\section*{The problem and the readings}

I want to infer three parameters from the marks left on a ground wafer: the critical cutting depth $d_c$ at which removal turns from ductile to brittle, the number $C$ of active grains per unit area of the wheel rim, and the half-angle $a$ of their tips. From these I want the largest feed that leaves the whole wafer ductile, with its error. My system is a model of a 150 mm silicon carbide wafer thinned by a fine vitrified cup wheel. All readings are made for the exercise and rounded as data are, so the inferred values belong to the model and are not properties of silicon carbide or of a real wheel.

The wafer has the radius $r_w=75$ mm. The rim of the wheel has the mean radius $R=100$ mm, the width $W=3$ mm and the speed $v_s=30$ m/s, and it descends into the wafer at the feed $f$. The chuck turns at $\omega=10$ rad/s in the same sense as the wheel.

The first set of readings comes from five wafers, each ground at its own feed. Each shows a core of smooth grooves inside a fractured zone, and the radius $r_i$ of the boundary is read with a standard error $\sigma_r=1.0$ mm.

\begin{center}
\begin{tabular}{lccccc}
\hline
wafer $i$ & 1 & 2 & 3 & 4 & 5 \\
\hline
feed $f_i$ (nm/s) & 400 & 500 & 600 & 800 & 1000 \\
boundary $r_i$ (mm) & 65.5 & 49.5 & 42.5 & 30.0 & 25.5 \\
\hline
\end{tabular}
\end{center}

The second set gives the depth $d_j$ and the full width $b_j$ of the grooves at four radii $r'_j$ inside the core of wafer 1. The relative standard error is $\epsilon_d=6$\,\% for each depth and $\epsilon_b=8$\,\% for each width.

\begin{center}
\begin{tabular}{lcccc}
\hline
site $j$ & 1 & 2 & 3 & 4 \\
\hline
radius $r'_j$ (mm) & 15 & 30 & 45 & 60 \\
depth $d_j$ (nm) & 9.4 & 11.9 & 15.9 & 16.7 \\
width $b_j$ (nm) & 40 & 65 & 69 & 88 \\
\hline
\end{tabular}
\end{center}

I take the errors of these thirteen readings as independent and Gaussian, and I propagate them to first order. The machine settings and the radii $r'_j$ count as free of error until I turn to errors that the readings share.

\section*{Premises}

\begin{enumerate}
\item The rim passes through the wafer centre and touches the wafer along a single arc from the centre to the edge. I treat this contact as a line, with $CW$ active grains per unit length.
\item Grinding is steady, so that every point of the wafer surface recedes at the rate $f$.
\item At a given radius all active grains cut to the same depth $d$. In ductile cutting each removes a triangular cross-section of depth $d$, width $b=2d\tan a$ and area $d^2\tan a$, without pile-up or elastic recovery.
\item Removal is ductile where the depth needed to keep up with the feed is below $d_c$, and brittle where it is above. The parameters $d_c$, $C$ and $a$ do not depend on radius, feed or speed.
\item The wheel is withdrawn without spark-out, and the grooves that I read have the depth and width of steady grinding.
\end{enumerate}

\section*{Cutting depth from the volume balance}

I put the wafer centre at the origin and the wheel axis at $(0,R)$. A grain that has turned through the angle $\theta$ since passing the wafer centre is at $(R\sin\theta,\,R-R\cos\theta)$. Its distance $r$ from the wafer centre obeys
\begin{equation}\label{eq:geom}
r^2=2R^2(1-\cos\theta),\qquad r\,\mathrm{d}r=g\,R\,\mathrm{d}\theta ,
\end{equation}
where, for $0\le\theta\le\pi$,
\begin{equation}\label{eq:g}
g(r)=R\sin\theta=r\sqrt{1-\frac{r^2}{4R^2}} .
\end{equation}
The grain has the velocity $v_s(\cos\theta,\sin\theta)$, and the wafer beneath it has the velocity $\omega R(\cos\theta-1,\sin\theta)$. The scalar product of the two is $v_s\omega R(1-\cos\theta)=v_s\omega r^2/(2R)$. The grain therefore moves through the material at the speed $\eta v_s$, with
\begin{equation}\label{eq:eta}
\eta(r)^2=1-\frac{\omega r^2}{v_sR}+\frac{\omega^2r^2}{v_s^2} .
\end{equation}

The piece of rim between $\theta$ and $\theta+\mathrm{d}\theta$ carries $CWR\,\mathrm{d}\theta$ active grains, each of which removes the volume $\eta v_sd^2\tan a$ per unit time. This piece grinds the annulus between $r$ and $r+\mathrm{d}r$, which must lose the volume $2\pi fr\,\mathrm{d}r$ per unit time. With Eq.~\eqref{eq:geom} the balance reads
\begin{equation}\label{eq:balance}
CW\,\eta v_s\,d^2\tan a\;R\,\mathrm{d}\theta=2\pi f\,g\,R\,\mathrm{d}\theta .
\end{equation}
I set $\eta=1$, which is the limit of a slow chuck, and work out below the shift that this causes in the results. The depth then follows from
\begin{equation}\label{eq:depth}
C\,d^2\tan a=x(r,f),\qquad x(r,f)\equiv\frac{2\pi f\,g(r)}{Wv_s} .
\end{equation}
The pure number $x$ contains the radius and the machine settings and none of the unknowns.

\section*{Radius of the ductile core}

Putting $d=d_c$ in Eq.~\eqref{eq:depth} gives the condition for the boundary radius $r_d$,
\begin{equation}\label{eq:K}
g(r_d)=K,\qquad K=\frac{CWv_s\,d_c^2\tan a}{2\pi f} .
\end{equation}
By Eq.~\eqref{eq:g} this is $\sin\theta=K/R$. The function $g$, and with it the depth, rises from zero at the centre to its maximum $g=R$ at $\theta=\pi/2$, where $r=\sqrt2\,R$. On this rising branch $\cos\theta=+\sqrt{1-K^2/R^2}$, and Eq.~\eqref{eq:geom} gives
\begin{equation}\label{eq:rd}
r_d^2=2R^2\left[1-\sqrt{1-\frac{K^2}{R^2}}\,\right],\qquad K<R .
\end{equation}
Within $r<\sqrt2\,R$, grinding is ductile for $r<r_d$ and brittle for $r>r_d$. The second solution, with negative $\cos\theta$, lies beyond $\sqrt2\,R=141$ mm and thus off my wafer. For $K>R$ the depth stays below $d_c$ along the whole arc. For small $K/R$ the expansion of Eq.~\eqref{eq:rd} is $r_d^2=K^2+K^4/(4R^2)+\dots$, so a straight rim would give $r_d=K$, and the curvature of the rim enlarges the core.

Since $r_w<\sqrt2\,R$, the deepest cut is at the wafer edge. The whole wafer is ductile when $K>g(r_w)$, that is, when the feed is below
\begin{equation}\label{eq:fstar}
f_*=\frac{Wv_s}{2\pi g(r_w)}\,C\,d_c^2\tan a .
\end{equation}

\section*{What the readings can determine}

The unknowns enter Eq.~\eqref{eq:rd} through the single product $P=Cd_c^2\tan a$. A wheel with four times the grain density on a material with half the critical depth gives the same $r_d$ at every feed and speed. Boundary radii, however many, therefore cannot fix $d_c$ by themselves.

The grooves supply two further products. Applying Eq.~\eqref{eq:depth} to a boundary, to a depth and, through $b=2d\tan a$, to a width, I get one estimate from each reading:
\begin{equation}\label{eq:products}
\begin{aligned}
P_i&=x(r_i,f_i) &&\text{estimates}\quad P=C\,d_c^2\tan a,\\
U_j&=x(r'_j,f_1)/d_j^2 &&\text{estimates}\quad U=C\tan a,\\
V_j&=4\,x(r'_j,f_1)/b_j^2 &&\text{estimates}\quad V=C/\tan a .
\end{aligned}
\end{equation}
For positive parameters these relations have the unique inverse
\begin{equation}\label{eq:inverse}
d_c=\sqrt{P/U},\qquad C=\sqrt{UV},\qquad \tan a=\sqrt{U/V} .
\end{equation}
Boundaries and depths together thus fix $d_c$, and the widths serve to separate $C$ from $\tan a$. Because the relations are linear in the logarithms, I work with logarithms throughout. I take them in fixed units, which drop out of every difference, and the standard error of a logarithm is then the relative error of the quantity.

\section*{Errors of the three products}

An error in a boundary radius reaches $P_i$ through $g$. Differentiating Eq.~\eqref{eq:g} gives the logarithmic slope $S$ and the standard error $\sigma_i$ of $\ln P_i$:
\begin{equation}\label{eq:S}
S(r)=\frac{\mathrm{d}\ln g}{\mathrm{d}\ln r}=\frac{4R^2-2r^2}{4R^2-r^2},\qquad
\sigma_i=S(r_i)\,\frac{\sigma_r}{r_i} .
\end{equation}
Both $S$ and $1/r$ fall with increasing radius, so a large core determines $P$ better than a small one. I estimate $P$ by minimising $\chi_P^2=\sum_i(\ln P_i-\ln P)^2/\sigma_i^2$. Setting the derivative with respect to $\ln P$ to zero gives a weighted mean, and adding the variances of its independent terms gives its standard error $s_P$:
\begin{equation}\label{eq:mean}
\ln P=s_P^2\sum_i\frac{\ln P_i}{\sigma_i^2},\qquad
s_P=\Bigl(\sum_i\sigma_i^{-2}\Bigr)^{-1/2} .
\end{equation}

Depths and widths enter Eq.~\eqref{eq:products} squared, so each $\ln U_j$ has the error $2\epsilon_d$ and each $\ln V_j$ the error $2\epsilon_b$. The weights within each set are equal, which makes $U$ and $V$ the geometric means of the $N=4$ single estimates. The errors of their logarithms are
\begin{equation}\label{eq:sUV}
s_U=\frac{2\epsilon_d}{\sqrt N},\qquad s_V=\frac{2\epsilon_b}{\sqrt N} .
\end{equation}
The three estimates $P$, $U$ and $V$ rest on separate readings and are independent.

\section*{The fit}

The boundary readings give the following values, where the last column is Eq.~\eqref{eq:rd} evaluated with the fitted $P$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$i$ & $r_i$ (mm) & $S(r_i)$ & $10^6P_i$ & $\sigma_i$ (\%) & fitted $r_d$ (mm) \\
\hline
1 & 65.5 & 0.880 & 1.73 & 1.3 & 64.9 \\
2 & 49.5 & 0.935 & 1.67 & 1.9 & 50.8 \\
3 & 42.5 & 0.953 & 1.74 & 2.2 & 41.8 \\
4 & 30.0 & 0.977 & 1.66 & 3.3 & 31.1 \\
5 & 25.5 & 0.983 & 1.77 & 3.9 & 24.7 \\
\hline
\end{tabular}
\end{center}

The weighted mean is $P=1.71 \times 10^{-6}$ with $s_P=0.91$\,\%, and wafer 1 carries 46\,\% of the weight. To check the linearisation I also minimise $\sum_i(r_i-r_d)^2/\sigma_r^2$ numerically, with $r_d$ from Eq.~\eqref{eq:rd}. The resulting $P$ differs from the weighted mean by 0.061\,\%, less than a tenth of $s_P$.

The depths give $U=5260\ \mathrm{mm}^{-2}$ with $s_U=6.0$\,\%, and the widths give $V=913\ \mathrm{mm}^{-2}$ with $s_V=8.0$\,\%. The sums of squared normalised residuals are $\chi_P^2=4.1$, $\chi_U^2=2.6$ and $\chi_V^2=2.6$. Thirteen readings and three parameters leave ten degrees of freedom, for which the total has the expectation 10 and the standard deviation 4.5. My total of 9.2 lies within one standard deviation of that expectation.

By Premise 4 the product $P$ does not depend on the feed, so I test the five $P_i$ for a drift with $f_i$. I allow $P\propto f^m$ and write $\xi_i$ for $\ln f_i$ minus its weighted mean. Weighted linear regression then gives
\begin{equation}\label{eq:slope}
m=s_m^2\sum_i\frac{\xi_i\ln(P_i/P)}{\sigma_i^2},\qquad
s_m=\Bigl(\sum_i\frac{\xi_i^2}{\sigma_i^2}\Bigr)^{-1/2} .
\end{equation}
I find $m=-0.007\pm0.034$, which is within one standard error of zero, and I keep $P$ constant.

\section*{The parameters and their covariance}

By Eq.~\eqref{eq:inverse}, changes in the three products carry through to the parameters as
\begin{equation}\label{eq:J}
\begin{pmatrix}\delta\ln d_c\\ \delta\ln C\\ \delta\ln\tan a\end{pmatrix}
=J\begin{pmatrix}\delta\ln P\\ \delta\ln U\\ \delta\ln V\end{pmatrix},\qquad
J=\frac12\begin{pmatrix}1&-1&0\\0&1&1\\0&1&-1\end{pmatrix} .
\end{equation}
The covariance matrix of the logarithms of the parameters is $\Sigma=J\,\mathrm{diag}(s_P^2,s_U^2,s_V^2)\,J^{\mathsf T}$, or
\begin{equation}\label{eq:cov}
\Sigma=\frac14\begin{pmatrix}
s_P^2+s_U^2&-s_U^2&-s_U^2\\
-s_U^2&s_U^2+s_V^2&s_U^2-s_V^2\\
-s_U^2&s_U^2-s_V^2&s_U^2+s_V^2
\end{pmatrix} .
\end{equation}
Equation~\eqref{eq:inverse} and the diagonal of $\Sigma$ give the solution of the inverse problem:
\begin{equation}\label{eq:result}
\begin{aligned}
d_c&=(18.0\pm0.5)\ \mathrm{nm},\\
C&=2190\ \mathrm{mm}^{-2}\quad\text{with a relative error of }5.0\,\%,\\
\tan a&=2.40\pm0.12 .
\end{aligned}
\end{equation}
With $\delta a=\sin a\cos a\;\delta\ln\tan a$, the half-angle is $a=(67.4\pm1.0)^\circ$.

The depth readings contribute the fraction $s_U^2/(s_P^2+s_U^2)=97.7$\,\% of the variance of $\ln d_c$. By Eq.~\eqref{eq:sUV} I would need about 172 depth readings of the present quality to bring their contribution down to that of the five boundaries. An overestimate of the depths raises $d_c$ and lowers both $C$ and $\tan a$, and accordingly the correlation coefficient of $d_c$ with either of them is $-0.59$. The correlation coefficient of $C$ with $\tan a$ is $-0.28$.

These correlations must be kept in any prediction of $r_d$ or $f_*$. Both depend on $\ln P=2\ln d_c+\ln C+\ln\tan a$, whose variance is
\begin{equation}\label{eq:back}
(2,1,1)\,\Sigma\,(2,1,1)^{\mathsf T}=s_P^2 ,
\end{equation}
so the groove errors cancel. Combining the three error bars of Eq.~\eqref{eq:result} as if they were independent would give the variance $s_P^2+\tfrac32s_U^2+\tfrac12s_V^2$ instead. That is an error of 9.3\,\%, too large by a factor of 10.

\section*{Errors that the readings share}

\emph{Scale of the machine settings.} If the value I use for $f/(Wv_s)$ is too large by a common factor, $P$, $U$ and $V$ are all too large by that factor. By Eq.~\eqref{eq:J}, $C$ takes up the whole error, while $d_c$ and $\tan a$ are unchanged. In Eq.~\eqref{eq:fstar} the product $Wv_s$ cancels against the one contained in $P$, and $f_*$ comes out on the same feed scale as the $f_i$. The limit is therefore still the right setting for the same machine and wheel.

\emph{Scale of the depths.} If all depths are read too large by a factor $\mu$, then $U$ is divided by $\mu^2$. The inferred $d_c$ is multiplied by $\mu$, and $C$ and $\tan a$ are each divided by $\mu$. The residuals, $P$ and $f_*$ do not change, so the fit cannot reveal this error, and $d_c$ inherits the relative error of the depth calibration in full.

\emph{Offset of the boundary.} A criterion that places every boundary too far out by $\Delta$ changes each $\ln P_i$ by $S(r_i)\Delta/r_i=\sigma_i\Delta/\sigma_r$. With the weights held fixed, Eq.~\eqref{eq:mean} gives
\begin{equation}\label{eq:offset}
\delta\ln P=\frac{\Delta}{\sigma_r}\,s_P^2\sum_i\frac{1}{\sigma_i} .
\end{equation}
I treat $\Delta$ as an independent Gaussian error of zero mean with an assumed standard deviation of 0.5 mm, which contributes $s_\Delta=0.96$\,\% to $P$ and half of that to $d_c$. Repeating the five runs $n$ times divides $s_P^2$ by $n$ and multiplies the sum in Eq.~\eqref{eq:offset} by $n$, so this contribution does not average away. The combined relative error of $P$ is $s=(s_P^2+s_\Delta^2)^{1/2}=1.3$\,\%.

\emph{Rotation of the chuck.} Keeping $\eta$ in Eq.~\eqref{eq:balance} divides each estimate in Eq.~\eqref{eq:products} by $\eta$ at its own radius and multiplies the right side of Eq.~\eqref{eq:fstar} by $\eta(r_w)$. Since $0<\omega<v_s/R$, Eq.~\eqref{eq:eta} makes $\eta$ fall with radius, and the deepest cut remains at the edge. With fixed weights the shifts are
\begin{equation}\label{eq:rot}
\begin{aligned}
\delta\ln P&=-s_P^2\sum_i\frac{\ln\eta(r_i)}{\sigma_i^2},\qquad
\delta\ln U=-\frac1N\sum_j\ln\eta(r'_j),\\
\delta\ln f_*&=\delta\ln P+\ln\eta(r_w) .
\end{aligned}
\end{equation}
They change $P$ by $0.48$\,\%, $d_c$ by $0.10$\,\% and $f_*$ by $-0.43$\,\%. Each change is smaller in magnitude than the statistical error of the quantity concerned.

\emph{Curvature of the rim.} Repeating the fit with the straight-rim relation $r_d=K$, for which $g=r$ and $S=1$, raises $P$ by 3.8\,\%. This is more than three times $s_P$, so at the precision of these readings I must keep the curvature of the rim.

\section*{Predictions}

With $g(r_w)=69.5$ mm, Eq.~\eqref{eq:fstar} puts the limit for a wholly ductile wafer at
\begin{equation}\label{eq:limit}
f_*=(353\pm5)\ \mathrm{nm/s},
\end{equation}
where the relative error is $s$ because $f_*$ is proportional to $P$. The limit lies below all five feeds, in agreement with the fractured zone on every wafer. For a working feed I apply the shift $\delta\ln f_*$ of Eq.~\eqref{eq:rot} and step down by two standard errors, which gives $f_*\exp(\delta\ln f_*-2s)=342$ nm/s. Under the Gaussian error model this feed keeps the whole wafer ductile with a one-sided confidence of 97.7\,\%.

The five boundary readings are compared in the figure with the core radius of Eq.~\eqref{eq:rd}, drawn against the feed for the fitted $P=1.71 \times 10^{-6}$, $v_s=30$ m/s and $\eta=1$. The curve follows the readings and reaches the wafer edge at $f_*=353$ nm/s, a short extrapolation from wafer 1. The straight-rim relation $r_d=K$ with the same $P$ nearly coincides with it at high feeds, but falls below it as the core grows, by 5.5 mm at $f_*$.

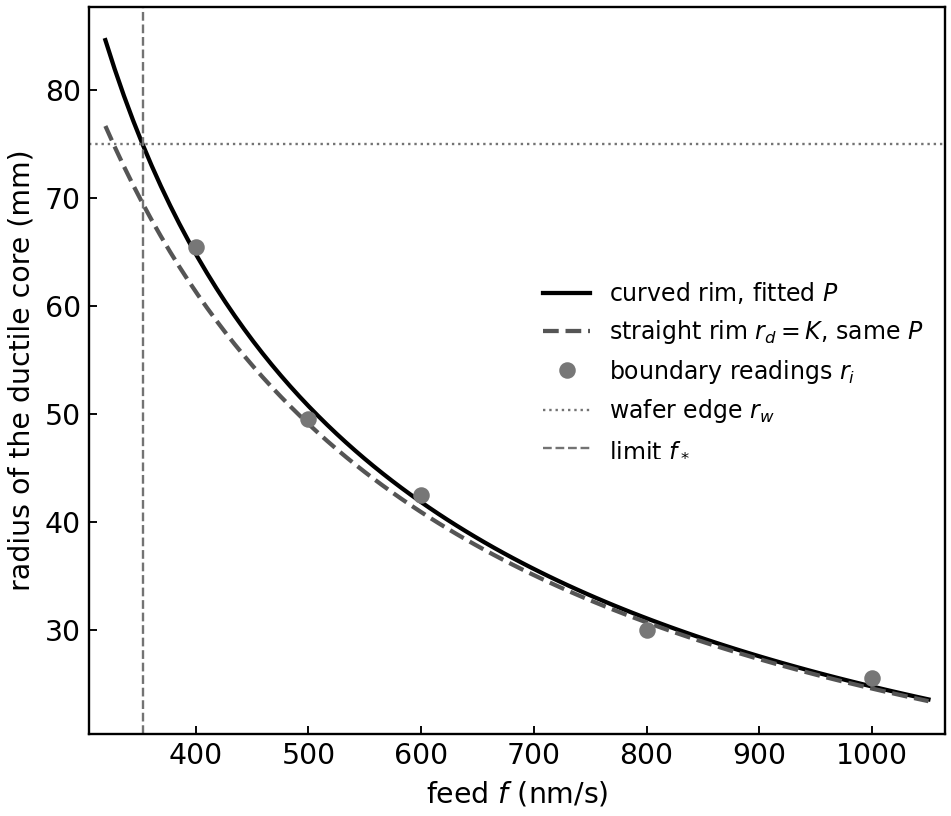

To predict a core radius at other settings I carry the error in the opposite direction. With $q=\sqrt{1-K^2/R^2}$, Eq.~\eqref{eq:rd} reads $r_d^2=2R^2(1-q)$, and Eq.~\eqref{eq:S} gives $S(r_d)=2q/(1+q)$. Since $K$ is proportional to $P$,
\begin{equation}\label{eq:forward}
\frac{\delta r_d}{r_d}=\frac{1+q}{2q}\,\delta\ln P .
\end{equation}
The factor tends to 1 for a small core and diverges as $K\to R$, where the boundary reaches the flat maximum of the depth. For a boundary on my wafer it is at most $1/S(r_w)=1.20$.

I apply this, with $\eta=1$, to a wheel speed of 20 m/s and a feed of 300 nm/s. That feed is below the limit of Eq.~\eqref{eq:limit}, but $f_*$ is proportional to $v_s$ and falls to 235 nm/s at the lower speed, so a brittle zone appears. Equation~\eqref{eq:K} gives $K=54.5$ mm, and Eqs.~\eqref{eq:rd} and \eqref{eq:forward} give a ductile core of radius $r_d=(56.9\pm0.8)$ mm. This core covers the fraction $r_d^2/r_w^2=(58\pm2)$\,\% of the wafer area.